# Choosing the number of barriers in an electron filter

A semiconductor superlattice with 114 Å wells and 35 Å barriers, 0.267 eV high, is to pass electrons at 25.20 meV and hold transmission at 28.27 meV below $10^{-6}$. The transmissions come from a coherent transfer-matrix model without scattering or applied field, with leads of the well material.

**1. What is the smallest number of barriers that gives the required rejection?**

Follow the orange squares in panel (a) to the first one below the dotted line. This energy lies in a gap, where each further barrier lowers $T$ by a factor of about 13.

**2. Does that number also pass the wanted electrons?**

No: the blue point there is at the bottom of its zigzag. At 25.20 meV the Bloch phase is almost $\pi/2$ per period. Two periods therefore nearly restore the wave, apart from its sign, while an odd count leaves the reflection of a single barrier. Add one more barrier.

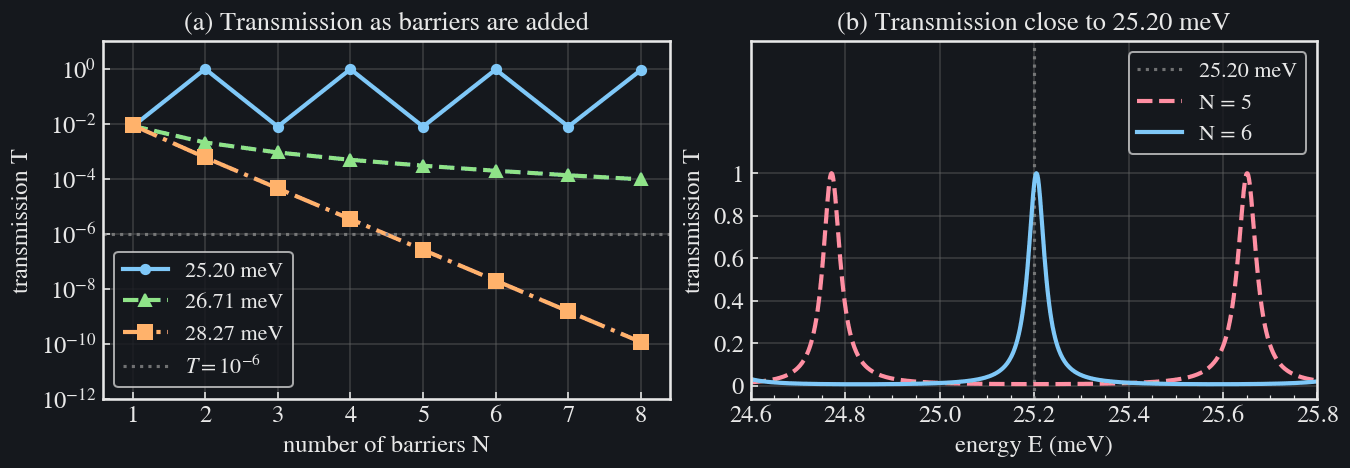

**3. If only five barriers can be grown, can the source energy be changed instead?**

Yes. Full transmission requires the phase accumulated over $N$ periods to be a multiple of $\pi$, without each period's phase being one. For $N=5$, the two nearest solutions are the pink peaks in panel (b). Choose either; the source must move by slightly more than 0.4 meV.

**4. With the source fixed near 25.20 meV, is $N=8$ a better choice than $N=6$?**

Only if the extra rejection is needed. Two more barriers gain a factor of about $13^2\approx170$ at 28.27 meV. But the accumulated phase varies with energy in proportion to $N$, so the central peak narrows as $1/N$. At half height the blue peak in (b) is about 0.04 meV wide; eight barriers would leave about 0.03 meV.

Six already meets the specification and tolerates more energy drift. Even so, its linewidth $\Gamma$ implies $\hbar/\Gamma\approx16$ ps, so scattering on that timescale or faster would broaden and lower the peak.

Time and hardware: a run of the calculation behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
